# Electronic friction of CO from the resistance of a thin Cu film

## The problem

**Lecturer:** A flat strip of Cu film carries a constant current. CO is adsorbed on its top face and the voltage along the strip rises. The readings are made up for this exercise.

| Quantity | Symbol | Value |
|---|---|---|
| Film thickness | $d$ | 20 nm |
| Strip length | $L$ | 1 mm |
| Strip width | $w$ | 0.1 mm |
| Current | $I$ | 1 mA |
| Voltage, clean film | $V_0$ | 25 mV |
| Voltage, CO-covered film | $V_1$ | 27 mV |
| CO molecules per film area | $n_a$ | 3 × 10¹⁴ cm⁻² |
| Mass of one CO molecule | $M$ | 28 amu |
| Carrier density (assumed) | $n$ | 8 × 10²² cm⁻³ |
| Quantum of the parallel CO vibration (assumed) | $\hbar\omega$ | 4 meV |

A molecule moving parallel to the surface with velocity $v$, through electrons that have no net drift, feels the electronic friction force $-Mgv$. The rate $g$ is the same for every molecule and for both directions in the surface plane.

Find:

1. the relation between $g$ and the added resistivity $\Delta\rho$;
2. the value of $g$;
3. the time in which electronic friction drains the energy of the parallel vibration;
4. the voltage rise on a strip 40 nm thick, with everything else, including $g$, unchanged.

Premises: the electrons drift with one common velocity at every depth. Adsorption leaves $n$, $d$ and the scattering in the clean film unchanged. The whole voltage rise comes from electronic friction. The symbol $e$ is the positive elementary charge, and the positive direction is the one in which the electrons drift.

## Part 1: the relation

**Student:** I object at the start. The molecules sit still while the current flows. How can a friction force proportional to their velocity do anything?

**Lecturer:** The velocity that counts is the one relative to the electrons. Let the electrons drift at $u$ past a molecule at rest. In a frame that moves with the electrons, their drift is zero and the molecule moves at $-u$. The force on it is therefore

$$F=-Mg(-u)=+Mgu .$$

A change to a frame with constant relative velocity leaves the force unchanged, so this is also the force in the laboratory.

**Student:** The film has a lattice, though. It picks out a frame, so you can't change frames freely.

**Lecturer:** That is where the model enters. It treats the background as uniform along the film and the electron distribution as rigidly shifted by $u$. The scattering already present in the clean film is counted separately, as a drag $Bu$ per unit volume with constant $B$.

Now balance the forces on the electrons under one unit of film area. The field of magnitude $E$ pushes them forward with $nedE$. The clean film holds them back with $Bdu$. Each molecule receives $Mgu$, so by reaction the electrons lose $n_aMgu$. In the steady state

$$nedE=Bdu+n_aMgu .$$

The current density has magnitude $J=neu$. Dividing $E$ by $J$ gives

$$\rho=\frac{E}{J}=\frac{B}{n^2e^2}+\frac{n_aMg}{n^2e^2d}.$$

The first term is the resistivity of the clean film, so

$$\boxed{\Delta\rho=\frac{M n_a g}{n^2e^2d}}$$

**Student:** Why does $d$ appear? The molecules touch just one face.

**Lecturer:** The momentum is lost per unit area, and the $nd$ carriers under that area share the loss, because the model gives them all the same drift.

**Student:** And $n^2$? The Drude formula $\rho=m/(ne^2\tau)$ has a single $n$.

**Lecturer:** Let's test it on a case where both routes can be followed. Spread the same number of heavy scatterers through a free-electron gas at zero temperature, with density $n_a/d$. Let $m$ be the electron mass, $v_F$ the Fermi velocity and $\sigma$ a transport cross-section independent of speed. An electron gas of density $n$ whose electrons have velocities $\mathbf w$ then exerts on a scatterer at rest the force

$$F=nm\sigma\,\langle|\mathbf w|\,w_x\rangle ,$$

where $x$ is the drift direction.

**Student:** You left out the Pauli principle. Some final states are full.

**Lecturer:** For elastic scattering with equal rates both ways, the net flow between two states with occupations $f$ and $f'$ is proportional to $f(1-f')-f'(1-f)=f-f'$. The blocking terms cancel.

Write $\mathbf w=\mathbf v+\mathbf u$, with $\mathbf v$ filling the Fermi sphere uniformly, and let $\mu$ be the cosine of the angle between $\mathbf v$ and $\mathbf u$. The term without $u$ averages to zero by symmetry. To first order in $u$,

$$\langle|\mathbf w|w_x\rangle=u\,\langle|\mathbf v|(1+\mu^2)\rangle
=u\,v_F\,\frac32\int_0^1 r^3\,dr\int_{-1}^{1}(1+\mu^2)\,d\mu=u\,v_F ,$$

where $r=|\mathbf v|/v_F$. So $F=nm\sigma v_Fu$, and comparison with $F=Mgu$ gives

$$Mg=nm\sigma v_F .$$

The Drude route uses the collision rate $1/\tau=(n_a/d)\sigma v_F$:

$$\Delta\rho=\frac{m}{ne^2\tau}=\frac{m n_a\sigma v_F}{ne^2d}
=\frac{n_a\,(nm\sigma v_F)}{n^2e^2d}=\frac{n_aMg}{n^2e^2d}.$$

The second $n$ is hidden in the friction coefficient $Mg$.

**Student:** Then a heavier molecule doesn't have to raise the resistivity, even though $M$ stands in the numerator?

**Lecturer:** In this example the product $Mg$ contains no $M$. At fixed $\sigma$, a larger mass lowers $g$ as $1/M$ and leaves $\Delta\rho$ unchanged.

## Part 2: the friction rate

**Student:** All right, numbers. The voltage went up by 2 mV.

**Lecturer:** The resistance rise is $\Delta R=(V_1-V_0)/I$ = 2 Ω. With the cross-section $wd$ and length $L$,

$$\Delta\rho=\Delta R\,\frac{wd}{L},$$

which gives

Δρ = 2 Ω × (0.1 mm × 20 nm)/(1 mm) = 4.00 × 10⁻⁹ Ω m.

Solve the boxed relation for the rate:

$$g=\frac{(ne)^2d\,\Delta\rho}{n_aM}.$$

The pieces are

- carrier charge density: $ne$ = 1.28 × 10¹⁰ C/m³;
- numerator: $(ne)^2d\,\Delta\rho$ = 1.31 × 10⁴ kg/(m² s);
- adsorbed mass per area: $n_aM$ = 1.39 × 10⁻⁷ kg/m².

**Student:** How does a charge squared times a resistivity end up in kilograms?

**Lecturer:** Follow the units: C² Ω = C V s = J s = kg m²/s. The numerator has the unit C² m⁻⁶ · m · Ω m = C² Ω m⁻⁴, which is kg m⁻² s⁻¹. Division by kg m⁻² leaves s⁻¹:

**g = 9.42 × 10¹⁰ s⁻¹.**

This is the rate for the model film, since it rests on the assumed $n$.

**Student:** I'd like a check that doesn't reuse the force balance.

**Lecturer:** Use power. The drift velocity is $u=I/(newd)$ = 0.0390 m/s, and it is the same before and after adsorption because $I$, $n$ and $d$ are. The source supplies the extra power $I(V_1-V_0)$ = 2.00 × 10⁻⁶ W. The drag on the electrons takes $Mgu^2$ per molecule, and the strip carries $n_awL$ molecules:

$n_awL\,Mgu^2$ = 2.00 × 10⁻⁶ W.

The two agree.

**Student:** So the current pumps that power into the CO vibrations?

**Lecturer:** Not in this model. The molecules are held at rest, and a force on a body at rest does no work on it. The drift energy turns into disordered motion of the electrons.

## Part 3: the vibrational energy

**Student:** Then what does $g$ have to do with a vibration? You obtained it from molecules at rest in a steady current.

**Lecturer:** One more premise is needed: $g$ has the same value for steady drift and for motion at the frequency $\omega$. Let the CO molecule move as a rigid body in a harmonic potential, with electronic friction as its single loss channel. Its displacement $x$ obeys

$$M\ddot x=-M\omega^2x-Mg\dot x .$$

For $g<2\omega$ the solution is

$$x=A\,e^{-gt/2}\cos(\Omega t+\varphi),\qquad \Omega^2=\omega^2-\frac{g^2}{4}.$$

The assumed quantum gives $\omega$ = 6.08 × 10¹² s⁻¹, so the condition $g<2\omega$ holds.

**Student:** The exponent says $g/2$. So the lifetime is $2/g$.

**Lecturer:** That is the decay time of the amplitude. After one period $T=2\pi/\Omega$, both $x$ and $\dot x$ are multiplied by $e^{-gT/2}$. The energy $\tfrac12M\dot x^2+\tfrac12M\omega^2x^2$ is quadratic in them, so it is multiplied by $e^{-gT}$. From period to period the energy decays at the rate $g$:

$$\tau_E=\frac1g .$$

**τ_E = 10.6 ps**, while the amplitude takes 21.2 ps to fall by the factor $e$. In one period the vibration loses 9.28 % of its energy.

## Part 4: the thicker strip

**Student:** For the thicker strip I divide $\Delta\rho$ by two, since $d$ doubles. So the voltage rise halves as well?

**Lecturer:** The voltage contains the thickness once more, through the cross-section. With the boxed relation,

$$\Delta V=I\,\Delta\rho\,\frac{L}{wd}=\frac{M n_a g\,L\,I}{n^2e^2w\,d^2}.$$

Doubling $d$ therefore divides the voltage rise by four. At 40 nm it is

**ΔV = 0.500 mV.**

**Student:** Then one factor of two comes from sharing the momentum loss among more carriers. What is the other?

**Lecturer:** At the same current, twice as many carriers drift half as fast. The drag from each molecule halves, and that halved drag is shared among twice as many carriers. The field needed to balance it is a quarter of the original one.

The film thickness $d$ is varied in the plot of $\Delta V$, with $g$ = 9.42 × 10¹⁰ s⁻¹, $I$ = 1 mA and the strip's length, width, CO coverage and carrier density held fixed. The upper curve counts only the change in $\Delta\rho$ and keeps the cross-section of the 20 nm strip, so it reaches 1 mV at the doubled thickness. The full result falls faster and is down to 0.500 mV there.

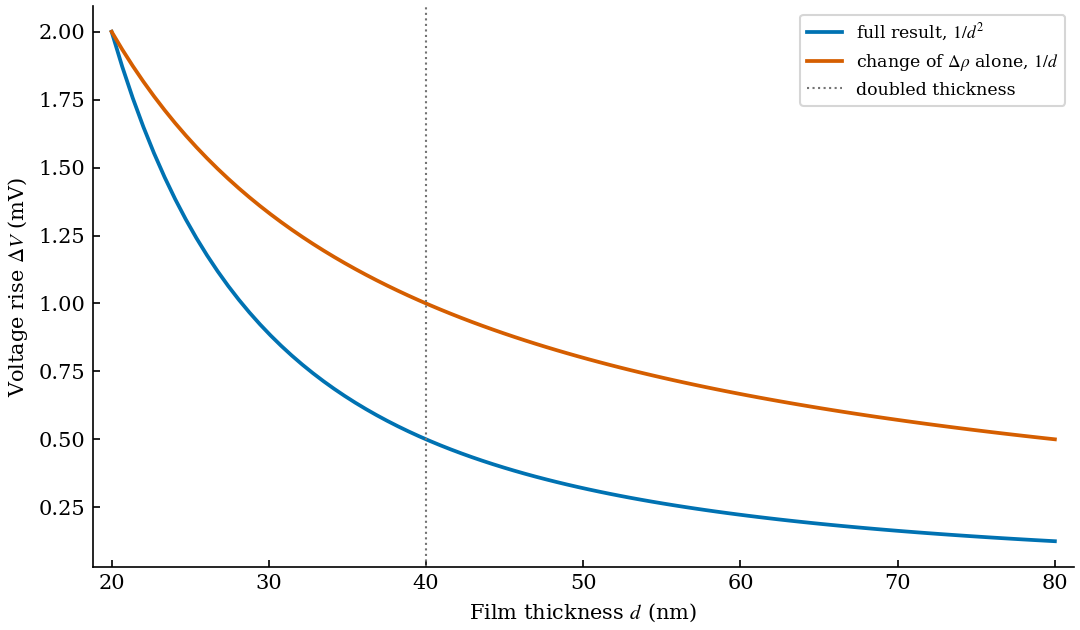

